# Silbey–Harris transformation: the neglected residual interaction

## Statement

**Conventions.** One electron occupies one of two sites of equal energy, $\sigma_z=\pm1$, with transfer energy $\hbar\Delta/2$. It couples linearly to harmonic modes:

$$\frac{H}{\hbar}=-\frac{\Delta}{2}\sigma_x+\sum_k\omega_k b_k^\dagger b_k+\frac{\sigma_z}{2}\sum_k g_k(b_k+b_k^\dagger).$$

All coefficients are real angular frequencies, $\Delta,\omega_k,g_k>0$, and $\beta=1/k_BT$. The states $|\pm\rangle$ satisfy $\sigma_x|\pm\rangle=\pm|\pm\rangle$.

**Variational result.** Displacing the modes by $\pm f_k/(2\omega_k)$ and making the Feynman–Bogoliubov bound stationary gives

$$f_k=\frac{g_k}{1+\dfrac{\Delta_r}{\omega_k}\coth\dfrac{\beta\hbar\omega_k}{2}\tanh\dfrac{\beta\hbar\Delta_r}{2}},\qquad
\Delta_r=\Delta\exp\Big[-\frac12\sum_k\frac{f_k^2}{\omega_k^2}\coth\frac{\beta\hbar\omega_k}{2}\Big].$$

At $T=0$ this becomes $\Delta_r=\Delta\exp[-\frac12\sum_k g_k^2/(\omega_k+\Delta_r)^2]$.

**Assumption examined.** Reading $\Delta_r$ as the tunnel splitting assumes that the interaction $V$ left over after the transformation does not shift the splitting.

**First correction.** Take one mode, $T=0$ and $0<\Delta<\omega$, and write $x=f/\omega=g/(\omega+\Delta_r)$. To second order in $V$ the splitting is $\Delta_r+\delta$, with

$$\boxed{\;\delta=-\frac{\Delta_r^2x^2}{\omega-\Delta_r}-\frac{\Delta_r^3}{2}\sum_{n=3,5,\dots}\frac{x^{2n}}{n!\,(n^2\omega^2-\Delta_r^2)}\;}$$

Both terms are negative, so the correction lowers the splitting.

**Size.** For a model two-site oxide polaron with assumed energies $\hbar\omega=$ 100 meV, $\hbar\Delta=$ 20 meV and $\hbar g=$ 100 meV, the variational splitting is 13.6 meV. The correction is −1.65 meV, or 12.2 % of the variational value in magnitude.

## Proof

### Where the assumption enters

Let $S=\frac{\sigma_z}{2}\sum_k x_k(b_k^\dagger-b_k)$ with $x_k=f_k/\omega_k$. Then $e^Sb_ke^{-S}=b_k-\sigma_zx_k/2$, and $\tilde H=e^SHe^{-S}$ is

$$\frac{\tilde H}{\hbar}=-\frac{\Delta}{2}(\sigma_+D+\sigma_-D^\dagger)+\sum_k\omega_kb_k^\dagger b_k+\frac{\sigma_z}{2}\sum_k(g_k-f_k)(b_k+b_k^\dagger)+\sum_k\frac{f_k^2-2g_kf_k}{4\omega_k},$$

where $D=\exp[\sum_kx_k(b_k^\dagger-b_k)]$. The thermal average of $D$ over free modes is $\exp[-\frac12\sum_kx_k^2\coth(\beta\hbar\omega_k/2)]$, which defines $\Delta_r=\Delta\langle D\rangle$. Now split $\tilde H=\tilde H_0+\hbar V$ with

$$\frac{\tilde H_0}{\hbar}=-\frac{\Delta_r}{2}\sigma_x+\sum_k\omega_kb_k^\dagger b_k+\sum_k\frac{f_k^2-2g_kf_k}{4\omega_k}.$$

The thermal average of $V$ in $\tilde H_0$ vanishes. Apart from the free-mode term, which does not depend on $f_k$, the bound is therefore

$$F_B=-\frac1\beta\ln\Big(2\cosh\frac{\beta\hbar\Delta_r}{2}\Big)+\hbar\sum_k\frac{f_k^2-2g_kf_k}{4\omega_k}.$$

Since $\partial\Delta_r/\partial f_k=-\Delta_r(f_k/\omega_k^2)\coth(\beta\hbar\omega_k/2)$, the condition $\partial F_B/\partial f_k=0$ gives the stated $f_k$.

The operator $V$ enters this bound through its vanishing average alone. The splitting of $\tilde H_0$ is $\Delta_r$; that of $\tilde H$ also contains the higher orders in $V$. This is where the assumption enters.

For one mode at $T=0$, the bound divided by $\hbar\omega$ has second derivative

$$\frac12+\frac{\Delta}{2\omega}(1-x^2)e^{-x^2/2}$$

with respect to $x$. The function $(1-x^2)e^{-x^2/2}$ has the minimum $-2e^{-3/2}>-1$. For $\Delta<\omega$ the second derivative is thus positive, and the stationary point is the unique minimum.

### Matrix elements of the residual interaction

From here on there is one mode and $T=0$. The parity $\sigma_x(-1)^{b^\dagger b}$ commutes with $\tilde H$, $\tilde H_0$ and $V$. The splitting is the lowest odd level minus the lowest even level; in zeroth order these levels are $|-,0\rangle$ and $|+,0\rangle$.

With $\langle n|D|0\rangle=e^{-x^2/2}x^n/\sqrt{n!}$, the one-phonon elements are

$$\langle-,1|V|+,0\rangle=\frac{g-f}{2}-\frac{\Delta_rx}{2},\qquad
\langle+,1|V|-,0\rangle=\frac{g-f}{2}+\frac{\Delta_rx}{2}.$$

The variational condition reads $g-f=\Delta_rx$. The first element is therefore zero and the second equals $\Delta_rx$. Minimisation removes the one-phonon coupling of the ground state and leaves that of its partner.

For $n\ge2$ every nonzero element has magnitude $\Delta_rx^n/(2\sqrt{n!})$. Even $n$ preserves the sign of $\sigma_x$, and odd $n$ reverses it.

### Second-order shifts

Within each parity sector the unperturbed level is nondegenerate, because $\Delta_r<\Delta<\omega$. The first-order shifts vanish. Second-order perturbation theory gives for the ground level

$$\epsilon_+=-\frac{\Delta_r^2}{4}\Big[\sum_{n=2,4,\dots}\frac{x^{2n}}{n!\,n\omega}+\sum_{n=3,5,\dots}\frac{x^{2n}}{n!\,(n\omega+\Delta_r)}\Big],$$

and for its partner

$$\epsilon_-=-\frac{\Delta_r^2x^2}{\omega-\Delta_r}-\frac{\Delta_r^2}{4}\Big[\sum_{n=2,4,\dots}\frac{x^{2n}}{n!\,n\omega}+\sum_{n=3,5,\dots}\frac{x^{2n}}{n!\,(n\omega-\Delta_r)}\Big].$$

In $\delta=\epsilon_--\epsilon_+$ the even sums cancel. The odd sums combine through

$$\frac1{n\omega-\Delta_r}-\frac1{n\omega+\Delta_r}=\frac{2\Delta_r}{n^2\omega^2-\Delta_r^2},$$

which gives the boxed formula. ∎

### What the correction removes

Let $x_0=g/\omega$ and let $\Delta_0=\Delta e^{-x_0^2/2}$ be the splitting for full displacement, $f=g$. At fixed $x_0$ and small $\Delta/\omega$, expansion of the self-consistency equation and of $\delta$ gives

$$\Delta_r=\Delta_0+\frac{x_0^2\Delta_0^2}{\omega}+O(\Delta^3),\qquad
\delta=-\frac{x_0^2\Delta_0^2}{\omega}+O(\Delta^3).$$

The quadratic terms cancel in $\Delta_r+\delta$.

A symmetry of $H$ requires this. Conjugation by $\sigma_z$ changes $\Delta$ to $-\Delta$ and exchanges the parities, so the two levels obey $E_-(\Delta)=E_+(-\Delta)$. At $\Delta=0$ each level is isolated within its parity sector, and the perturbation $\sigma_x$ is bounded, so both levels are analytic in $\Delta$ near zero. Their difference is odd in $\Delta$ and has no quadratic term. The quadratic excess of $\Delta_r$ over $\Delta_0$ is thus produced by neglecting $V$.

## Size for a two-site oxide polaron

The sites represent two equivalent cations of a model oxide, and one optical mode couples to the difference of their occupations. With the assumed energies stated above, the following splittings are the model's and are not measured properties of TiO₂. The minimum lies at $x=$ 0.880, compared with $x_0=$ 1 for full displacement.

| Splitting at $T=0$ | Energy (meV) |
|---|---|
| Full displacement, $\hbar\Delta_0$ | 12.13 |
| Variational, $\hbar\Delta_r$ | 13.57 |
| Corrected, $\hbar(\Delta_r+\delta)$ | 11.92 |
| Numerical diagonalisation of $H$ | 12.04 |

The diagonalisation uses 20 oscillator states. Relative to it, the correction reduces the error of the splitting to less than one tenth of the variational error.

The plot below shows the splittings divided by $\Delta_0$ as functions of $\hbar\Delta$, with $\hbar\omega=$ 100 meV and $\hbar g=$ 100 meV held fixed. The variational ratio rises linearly from 1 at small $\Delta$, whereas the corrected and numerical ratios start out flat, as the cancellation of the quadratic terms requires. At larger $\Delta$ the corrected splitting falls below the numerical one but stays closer to it than the variational splitting does.

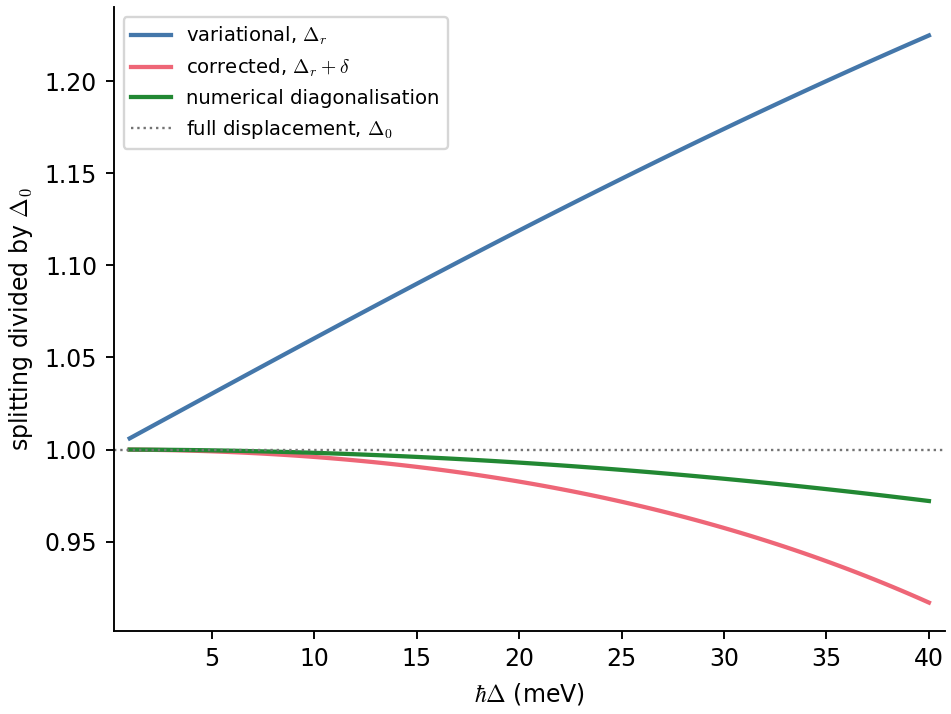

The ground level itself shifts by $\hbar\epsilon_+=$ −0.0826 meV, less than one tenth of $\hbar|\delta|$. The difference reflects the matrix elements: the ground level has no one-phonon shift, whereas its partner has the shift $-\hbar\Delta_r^2x^2/(\omega-\Delta_r)=$ −1.65 meV.